# Where do the 2 and the transition density in the dual-Dirac jitter budget come from?

I am budgeting the timing of a PCI Express link with a unit interval of 125 ps and a target error rate of 10⁻¹². For my model link I assume a peak separation $D_J$ of 30 ps and a Gaussian jitter $\sigma$ of 3 ps. My notes give the total jitter as

$$T_J = D_J + 2q\sigma,\qquad Q(q)=\frac{2B}{r},$$

where $B$ is the error budget per eye edge and $r$ is the transition density. A colleague sets $Q(q)$ equal to the target error rate itself. Who is right? Is there a model small enough that I can count the factors by hand?

---

## Answer

Your notes are right when the two peaks are far apart on the scale of $\sigma$. Three consecutive bits are enough to show it: they produce the transition density, the two peaks and their equal weights by counting. Your colleague's $q$ belongs to merged peaks. With your numbers it is safe, but it asks for more time than needed.

### Conventions

- $Q(x)$ is the upper tail of a standard normal variable:

$$Q(x)=\int_x^\infty \frac{e^{-u^2/2}}{\sqrt{2\pi}}\,du=\tfrac12\,\mathrm{erfc}\!\left(\frac{x}{\sqrt2}\right).$$

- The eye of one bit has its nominal edges at times $0$ and $U$, where $U$ is the unit interval. The sampler acts at a time $t$ between them, and all jitter is counted in the edge positions relative to the sampler.
- The bit is read correctly if its opening edge, when there is one, has passed and its closing edge, when there is one, has not yet come.
- $B$ is the allowed failure probability per bit for one eye edge. An error needs a failure of at least one edge, so the error rate is at most the sum of the two failure probabilities. For a target error rate $\varepsilon$ I therefore take $B=\varepsilon/2$.

### The smallest model: three bits

Let the bits be independent, with 0 and 1 equally likely. Call three consecutive ones $b_0b_1b_2$ and look at the boundary between $b_1$ and $b_2$. An edge exists there if $b_1\neq b_2$. Let the previous bit shift this edge:

- if $b_0=b_1$, the edge is late by $D_J/2$;
- if $b_0\neq b_1$, the edge is early by $D_J/2$.

Gaussian jitter of standard deviation $\sigma$, independent of the bits, is added to this shift. The eight equally likely patterns are:

| Pattern | Edge between $b_1$ and $b_2$ |
|---|---|
| 000, 011, 100, 111 | none |
| 001, 110 | late, centred at $+D_J/2$ |
| 010, 101 | early, centred at $-D_J/2$ |

Four of the eight patterns have an edge, so $r=1/2$. Two of these four are late and two are early, so the edges split equally between the peaks. Each peak carries the probability $1/4=r/2$ per bit boundary. This is the origin of both factors: $r$ counts how often there is an edge at all, and the 2 says that half of the edges sit in the dangerous peak.

### Solving it

The opening edge causes a failure if it exists and arrives after $t$. Summing over the patterns gives

$$P_L(t)=\frac14\,Q\!\left(\frac{t-D_J/2}{\sigma}\right)+\frac14\,Q\!\left(\frac{t+D_J/2}{\sigma}\right).$$

The closing edge obeys the same rule, with all bits moved on by one place. It fails if it arrives before $t$, so for this edge the early peak is the dangerous one. Since both peaks have weight $1/4$, mirror symmetry gives $P_R(t)=P_L(U-t)$.

$P_L$ falls steadily with $t$. Write the time at which it reaches $B$ as

$$t_L=\frac{D_J}{2}+q_*\sigma,$$

and let $d=D_J/\sigma$. Then

$$Q(q_*)+Q(q_*+d)=4B=\frac{2B}{r}.$$

By symmetry, the other limit is $t_R=U-t_L$. The usable opening is $t_R-t_L$, and the total jitter is the part of the unit interval that is lost:

$$T_J=U-(t_R-t_L)=D_J+2q_*\sigma.$$

Up to here nothing in the model has been neglected. Dropping the far peak, $Q(q_*+d)$, leaves the equation in your notes, with the closed solution

$$q=\sqrt2\;\mathrm{erfc}^{-1}\!\left(\frac{4B}{r}\right).$$

### What the far peak costs

The far peak adds failures, so $q_*>q$. The difference can be bounded in two steps, for $q>0$, which means $2B/r<1/2$.

**Step 1: the ratio of the peaks.** Shifting the integration variable by $d$ gives

$$Q(x+d)=\int_x^\infty \frac{e^{-u^2/2}}{\sqrt{2\pi}}\,e^{-ud-d^2/2}\,du\;\le\; e^{-xd-d^2/2}\,Q(x),$$

because $u\ge x$ throughout the integral.

**Step 2: the slope of the tail.** For $x>0$, inserting the factor $u/x\ge1$ under the integral gives

$$Q(x)<\int_x^\infty\frac{u}{x}\,\frac{e^{-u^2/2}}{\sqrt{2\pi}}\,du=\frac{1}{x}\,\frac{e^{-x^2/2}}{\sqrt{2\pi}}.$$

Hence $-\,d\ln Q/dx>x$. Between $q$ and $q_*$ the logarithm of $Q$ therefore falls by more than $q\,(q_*-q)$.

The two equations for $q$ and $q_*$ have the same right-hand side, so $Q(q)=Q(q_*)+Q(q_*+d)$. Taking the logarithm of $Q(q)/Q(q_*)$ and using both steps,

$$0<q_*-q<\frac1q\,\ln\!\left(1+e^{-qd-d^2/2}\right).$$

At fixed $B$ and $r$ the bound goes to zero as $d$ grows. The formula in your notes is thus the limit of the three-bit model for well-separated peaks.

### Your numbers

With $B=\varepsilon/2$ and $r=1/2$, the right-hand side $2B/r$ is 2.0 × 10⁻¹², and the model gives:

| Quantity | Value |
|---|---|
| $q$ | 6.9372 |
| Gaussian part $2q\sigma$ | 41.62 ps |
| Total jitter $T_J$ | 71.62 ps |
| Opening $U-T_J$ | 53.38 ps |

Here $d$ is 10.0. The bound above says that the far peak adds less than 1.2 × 10⁻⁵² ps to $T_J$.

You can also turn the budget around. The opening closes when $T_J=U$. At the same $D_J$, the one-peak formula then allows a Gaussian jitter of

$$\sigma_{\max}=\frac{U-D_J}{2q},$$

which is 6.85 ps for this model link.

### Where your colleague's version fits

Now let the two peaks merge, $D_J=0$. The far peak is then as large as the near one, and the equation for $q_*$ becomes

$$2Q(q_*)=\frac{2B}{r}\quad\Longrightarrow\quad Q(q_*)=\frac{B}{r}.$$

With $B=\varepsilon/2$ and $r=1/2$ this is $Q(q_*)=\varepsilon$, your colleague's rule. For any $D_J\ge0$ we have $Q(q_*+d)\le Q(q_*)$, so $Q(q_*)\ge B/r$. The true $q_*$ therefore never exceeds your colleague's value, which makes that rule safe in this model. For your $D_J$ it costs an extra 0.584 ps of total jitter.

The table follows $q_*$ as the peaks separate, at the same $B$ and $r$:

| $d=D_J/\sigma$ | $q_*$ | $q_*-q$ | bound on $q_*-q$ |
|---|---|---|---|
| 0 | 7.0345 | 0.0973 | 0.0999 |
| 0.1 | 6.9931 | 0.0559 | 0.0582 |
| 0.5 | 6.9408 | 0.00358 | 0.00391 |
| 1 | 6.9373 | 7.31 × 10⁻⁵ | 8.49 × 10⁻⁵ |

The first row is your colleague's value. Going down the table, $q_*$ approaches the $q$ of your notes.

The plot below shows $q_*$ against $d$ between these two values, with $\varepsilon$ = 10⁻¹², $B=\varepsilon/2$ and $r=1/2$ held fixed. The curve starts at your colleague's value for merged peaks and has almost reached the value of your notes by $d$ = 0.5. Your link, at $d$ = 10.0, lies far to the right of the plotted range.

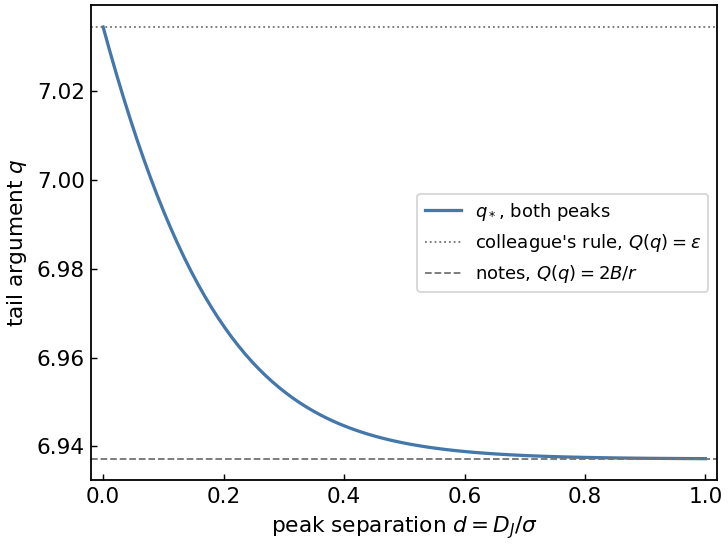

### From three bits to the general statement

The general statement replaces the counted weight $1/4$ by $r/2$. For the opening edge,

$$P_L(t)=\frac r2\left[Q\!\left(\frac{t-D_J/2}{\sigma}\right)+Q\!\left(\frac{t+D_J/2}{\sigma}\right)\right],$$

and the same steps lead to $Q(q)=2B/r$ when the far peak is dropped. This uses two separate premises: an edge occurs with probability $r$, and *given an edge*, each peak has probability $1/2$.

The three-bit model shows why the second premise has to be checked. Keep the same shift rule, but let each bit differ from its predecessor with probability $r$, independently at each boundary. A late edge needs a repetition followed by a change, and an early edge needs two changes in a row:

$$w_{\text{late}}=r(1-r),\qquad w_{\text{early}}=r^2.$$

Both equal $r/2$ at $r=1/2$. At any other $r$ between 0 and 1 the split is unequal, and the two eye edges need their own values of $q$. Without the far peaks,

$$T_J=D_J+(q_L+q_R)\,\sigma,\qquad Q(q_L)=\frac{B}{w_{\text{late}}},\qquad Q(q_R)=\frac{B}{w_{\text{early}}}.$$

For an assumed $r$ of 0.3, this gives 71.111 ps, while the equal-split formula gives 71.188 ps. The second number answers a different question, since its premise of equal weights does not hold for that bit stream.

So for your link, with independent and equally likely bits, use $Q(q)=2B/r$ with $r=1/2$ and $B=\varepsilon/2$. If you change $r$, check first that the edges still split equally between the two peaks.